# Low-bias tunnelling resistance of a filled gap between two copper particles

Dear colleague,

Two metal particles separated by a thin organic film form a tunnel resistor. For a flat gap of width $s$, area $A$ and barrier height $\phi$, its resistance at small bias is

$$R=\frac{h^2 s}{A e^2\sqrt{2m\phi}}\;\exp\!\left[\frac{4\pi s\sqrt{2m\phi}}{h}\right].$$

Below I derive this from stated premises, work out what abrupt barrier edges do to it, and put in numbers for your coated copper particles.

## 1. Premises and conventions

The charge $e$ is positive, $h=2\pi\hbar$, and $m$ is the free-electron mass. The $x$ axis runs across the gap. Energies are counted from the bottom of the conduction band of the unbiased metal.

1. **Geometry.** The particles face each other with flat parallel facets of area $A$. The facets are wide enough for the electron states along them to be counted as a continuum, and edge effects are left out.
2. **Metal.** Both particles are the same free-electron metal with Fermi energy $E_F=\hbar^2k_F^2/2m$. The electrons are independent and have two spin states.
3. **Barrier.** At zero bias the potential energy in the gap is constant and lies $\phi$ above the Fermi level, so its top is at $E_F+\phi$. The mass is $m$ in the gap as well. Image forces and states inside the organic film are left out.
4. **Transport.** Electrons cross elastically. The potential depends on $x$ alone, so the wave vector parallel to the facets is conserved.
5. **Temperature and bias.** The temperature is zero, and $R$ means the limit of $V/I$ as $V\to0$.
6. **Thickness.** The barrier is thick in the sense $\kappa_0 s\gg1$, with

$$\kappa_0=\frac{\sqrt{2m\phi}}{\hbar}.$$

7. **Transmission.** The transmission probability is represented by its semiclassical barrier factor $e^{-2\kappa s}$, with unit prefactor. Section 2 shows which factor this replaces, and Section 6 puts that factor back.

## 2. Transmission through the barrier

Let $q$ be the magnitude of the parallel wave vector and $k$ the normal wave number in the metal. For an electron at the Fermi level,

$$k^2=k_F^2-q^2 .$$

In the gap the normal part of the wave function obeys $\psi''=\kappa^2\psi$. The normal energy is $E_F-\hbar^2q^2/2m$, which lies $\phi+\hbar^2q^2/2m$ below the barrier top. Hence

$$\kappa^2=\kappa_0^2+q^2 .$$

Parallel motion takes energy from the normal motion and makes the decay steeper.

Place the barrier between $x=0$ and $x=s$. To the left, write $\psi=e^{ikx}+\rho e^{-ikx}$. To the right, write $\psi=\tau e^{ik(x-s)}$. Continuity of $\psi$ and $\psi'$ at $x=s$ fixes the solution inside:

$$\psi(x)=\tau\left[\cosh\kappa(x-s)+\frac{ik}{\kappa}\sinh\kappa(x-s)\right].$$

At the left edge this gives

$$\psi(0)=\tau\left[\cosh\kappa s-\frac{ik}{\kappa}\sinh\kappa s\right],\qquad
\psi'(0)=\tau\left[ik\cosh\kappa s-\kappa\sinh\kappa s\right].$$

On the left side $\psi(0)=1+\rho$ and $\psi'(0)=ik(1-\rho)$. The combination $\tfrac12[\psi(0)+\psi'(0)/ik]$ therefore equals the incident amplitude, which is 1. Inserting the two values gives

$$\frac1\tau=\cosh\kappa s+\frac i2\left(\frac{\kappa}{k}-\frac{k}{\kappa}\right)\sinh\kappa s .$$

The two metals have the same normal velocity at zero bias, so the transmission probability is $T=|\tau|^2$. With $\cosh^2=1+\sinh^2$,

$$\frac1T=1+\frac14\left(\frac{\kappa}{k}+\frac{k}{\kappa}\right)^2\sinh^2\kappa s .$$

For $\kappa s\gg1$, $\sinh^2\kappa s\to e^{2\kappa s}/4$, and the added 1 drops out. Thus

$$T\to P\,e^{-2\kappa s},\qquad P=\frac{16k^2\kappa^2}{(k^2+\kappa^2)^2}.$$

The exponential belongs to the interior of the barrier. The factor $P$ belongs to its two abrupt edges. Premise 7 sets $P=1$ and keeps

$$T=e^{-2\kappa s}=\exp\!\left[-2s\sqrt{\kappa_0^2+q^2}\right].$$

## 3. From transmission to conductance

A metal has $2\,d^3k/(2\pi)^3$ electron states per unit volume in the wave-vector element $d^3k$. Electrons in one such element reach the facet at a rate per area given by their density times the normal velocity $v=\hbar k/m$. The normal energy $E_x=\hbar^2k^2/2m$ satisfies $dE_x=\hbar v\,dk$, so

$$v\,dk=\frac{dE_x}{\hbar}.$$

The velocity cancels the one-dimensional density of states.

An electron crosses from left to right if its initial state is filled and its final state is empty. This brings in $f_L(1-f_R)$, where $f_L$ and $f_R$ are the occupations at the same total energy. The reverse process brings in $f_R(1-f_L)$. The transmission probability at a given energy is the same in both directions, so the net flow contains the difference

$$f_L(1-f_R)-f_R(1-f_L)=f_L-f_R .$$

At fixed parallel wave vector, $dE_x=dE$. The magnitude of the current density is therefore

$$J=\frac{2e}{h}\int\frac{d^2q}{(2\pi)^2}\int dE\;T\,(f_L-f_R).$$

The prefactor follows from $2e/[(2\pi)^3\hbar]=2e/[(2\pi)^2h]$.

Now apply a small voltage $V$ that raises the left Fermi level by $eV$. At zero temperature $f_L-f_R$ equals 1 in an energy window of width $eV$ and vanishes elsewhere. The window is already of first order in $V$. The bias also tilts the barrier and shifts one band bottom, but these changes alter $T$ and the integration limits continuously, so they do not enter $J/V$ as $V\to0$. The remaining integrand is taken at the Fermi level of the unbiased junction:

$$\frac GA=\lim_{V\to0}\frac JV=\frac{2e^2}{h}\int_{q\le k_F}\frac{d^2q}{(2\pi)^2}\;T(q).$$

The limit $q\le k_F$ expresses that the normal energy cannot be negative. Here $G=1/R$.

## 4. The integral over parallel wave vectors

The integrand depends on the magnitude $q$ alone, so $d^2q=2\pi q\,dq$ and

$$\frac GA=\frac{e^2}{\pi h}\int_0^{k_F}q\,\exp\!\left[-2s\sqrt{\kappa_0^2+q^2}\right]dq .$$

Take $\kappa=\sqrt{\kappa_0^2+q^2}$ as the new variable. Then $q\,dq=\kappa\,d\kappa$, the lower limit is $\kappa_0$, and the upper limit is

$$\kappa_m=\sqrt{\kappa_0^2+k_F^2}.$$

Integration by parts gives

$$\int_{\kappa_0}^{\kappa_m}\kappa e^{-2s\kappa}\,d\kappa
=\left(\frac{\kappa_0}{2s}+\frac1{4s^2}\right)e^{-2s\kappa_0}
-\left(\frac{\kappa_m}{2s}+\frac1{4s^2}\right)e^{-2s\kappa_m}.$$

Take $\kappa_0e^{-2\kappa_0s}/2s$ out of the right-hand side. The conductance becomes

$$\frac GA=\frac{e^2\kappa_0}{2\pi hs}\,e^{-2\kappa_0s}
\left[1+\frac1{2\kappa_0s}-\delta\right],$$

$$\delta=\left(\frac{\kappa_m}{\kappa_0}+\frac1{2\kappa_0s}\right)e^{-2s(\kappa_m-\kappa_0)} .$$

No thickness approximation has been made in this integral. Each term in the bracket has a plain origin: the second comes from the finite thickness, and $\delta$ comes from the upper limit set by the Fermi sphere.

## 5. The thick-barrier result

Let $\kappa_0s$ grow while $k_F/\kappa_0$ stays fixed. The term $1/(2\kappa_0s)$ tends to zero. Since $\kappa_m>\kappa_0$, $\delta$ tends to zero exponentially. The bracket tends to 1, and

$$R=\frac{2\pi hs}{Ae^2\kappa_0}\,e^{2\kappa_0s}.$$

Insert $\kappa_0=2\pi\sqrt{2m\phi}/h$. The prefactor becomes $h^2s/(Ae^2\sqrt{2m\phi})$ and the exponent becomes $4\pi s\sqrt{2m\phi}/h$:

$$\boxed{R=\frac{h^2s}{Ae^2\sqrt{2m\phi}}\exp\!\left[\frac{4\pi s\sqrt{2m\phi}}{h}\right]}$$

A second route explains the factor $s$ in front. For $q\ll\kappa_0$, expand the decay constant as $\kappa\simeq\kappa_0+q^2/2\kappa_0$. The transmission then becomes a Gaussian in $q$:

$$T\simeq e^{-2\kappa_0s}\,e^{-sq^2/\kappa_0}.$$

Its integral over the parallel plane gives

$$N=A\int\frac{d^2q}{(2\pi)^2}e^{-sq^2/\kappa_0}=\frac{A\kappa_0}{4\pi s},\qquad
G=\frac{2e^2}{h}\,N\,e^{-2\kappa_0s}.$$

This is the boxed result again. $N$ acts as an effective number of transmission channels per spin. A thicker gap narrows the Gaussian, so fewer directions contribute. The exponential describes the loss at normal incidence, and the linear factor $s$ describes the narrowing beam.

Two logarithmic derivatives tell you how errors in the inputs spread:

$$\frac{\partial\ln R}{\partial s}=2\kappa_0+\frac1s,\qquad
\frac{\partial\ln R}{\partial\phi}=\frac{2\kappa_0s-1}{2\phi}.$$

In a thick barrier both are positive: widening the gap or raising the barrier increases the resistance. The area enters as $1/A$.

## 6. Putting the abrupt edges back

If the potential really jumps at both facets, premise 7 has to be replaced by the full transmission of Section 2. Since $k^2+\kappa^2=k_F^2+\kappa_0^2$ for every $q$, the edge factor is

$$P(\kappa)=\frac{16\,(k_F^2+\kappa_0^2-\kappa^2)\,\kappa^2}{(k_F^2+\kappa_0^2)^2},$$

and the full transmission can be written

$$T=\frac{P\,e^{-2\kappa s}}{(1-e^{-2\kappa s})^2+P\,e^{-2\kappa s}} .$$

Let $b=2\kappa_0s$ and $\kappa=\kappa_0(1+v/b)$. Dividing the conductance with abrupt edges by the boxed conductance leaves

$$g=\int_0^{v_m}\left(1+\frac vb\right)
\frac{P\,e^{-v}}{(1-e^{-b-v})^2+P\,e^{-b-v}}\,dv,\qquad
v_m=b\left(\frac{\kappa_m}{\kappa_0}-1\right).$$

As $b\to\infty$ at fixed $v$, the denominator tends to 1, $\kappa$ tends to $\kappa_0$, and $v_m$ tends to infinity. The inequality $2k\kappa\le k^2+\kappa^2$ gives $P\le4$, so for $b\ge1$ the integrand stays below a constant times $(1+v)e^{-v}$. Dominated convergence then allows the limit to be taken under the integral:

$$g\to P_0=\frac{16E_F\phi}{(E_F+\phi)^2},\qquad
R_{\text{abrupt}}\to\frac{R}{P_0}.$$

The edges therefore change the prefactor and leave the exponent alone. The boxed formula is the result for unit edge factor, and $R/P_0$ is the thick-barrier result for perfectly sharp steps.

## 7. Your coated copper particles

Each particle carries an organic passivation layer of thickness 1.5 nm. When two coated particles touch, both layers lie between the metals. The tunnelling distance is twice the coating thickness, so $s=$ 3 nm. The resin around the contact adds no further thickness in this example.

The model needs three more assumptions:

- The touching facets are squares with an assumed side of 100 nm.
- The organic film has an assumed electron affinity of 1.5 eV.
- The metal has an assumed free-electron Fermi energy of 7 eV, which enters the corrections but not the boxed formula.

I also assume that the facets are (100) faces and that the vacuum levels of metal and film line up without an interface dipole. The barrier height is then the work function minus the electron affinity. With the compiled work function of 4.73 eV for Cu(100) (Patra, 2017),

$$\phi=W-\chi ,$$

which gives 3.23 eV.

The steps of the calculation are:

| Quantity | Value |
|---|---|
| Decay constant $\kappa_0$ | 9.21 nm⁻¹ |
| Exponent $2\kappa_0s$ | 55.2 |
| Prefactor $h^2s/(Ae^2\sqrt{2m\phi})$ | 5.28 Ω |
| Exponential factor | 9.83 × 10²³ |
| Resistance $R$ | 5.19 × 10²⁴ Ω |

The thickness premise can be checked from Section 4. The term $1/(2\kappa_0s)$ is 0.0181, and $\delta$ is 3.54 × 10⁻¹⁹. For sharp edges, the full integral of Section 6 gives $g=$ 3.59, while its thick-barrier limit is $P_0=$ 3.46. With $R/g$, the sharp-edge resistance is 1.45 × 10²⁴ Ω.

The loss of one coating matters far more than this edge factor. Suppose one particle has lost its coating at the contact, so that a single layer remains. The boxed formula then gives 2.62 × 10¹² Ω. The ratio of the two resistances is

$$\frac{R(2t)}{R(t)}=2e^{2\kappa_0t},$$

where $t$ is the thickness of one coating. Its value here is 1.98 × 10¹².

Small errors also count. Starting from two full coatings, an extra 0.1 nm of gap multiplies the resistance by 6.52. Raising the barrier by 0.1 eV at fixed gap multiplies it by 2.30. These numbers belong to the model with its assumed affinity and facet size. Within it, the thickness of organic material left between the metals governs the contact resistance: removing one of the two coatings lowers it by the factor 1.98 × 10¹², whereas doubling the facet area lowers it by a factor of 2.

The gap width $s$ is varied in the figure, which shows the boxed resistance for the assumed electron affinity of 1.5 eV and for affinities 0.5 eV lower and higher, with the facet side fixed at 100 nm and the work function at 4.73 eV. On the logarithmic scale the curves are nearly straight, and the step from one coating to two raises the resistance by many orders of magnitude for all three affinities. The curves spread apart as the gap widens, so an error in the affinity matters more for two coatings than for one.

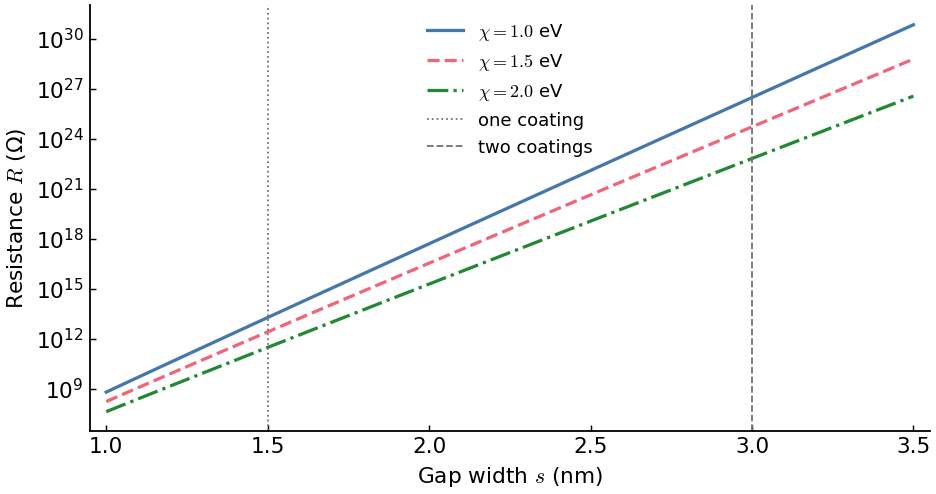

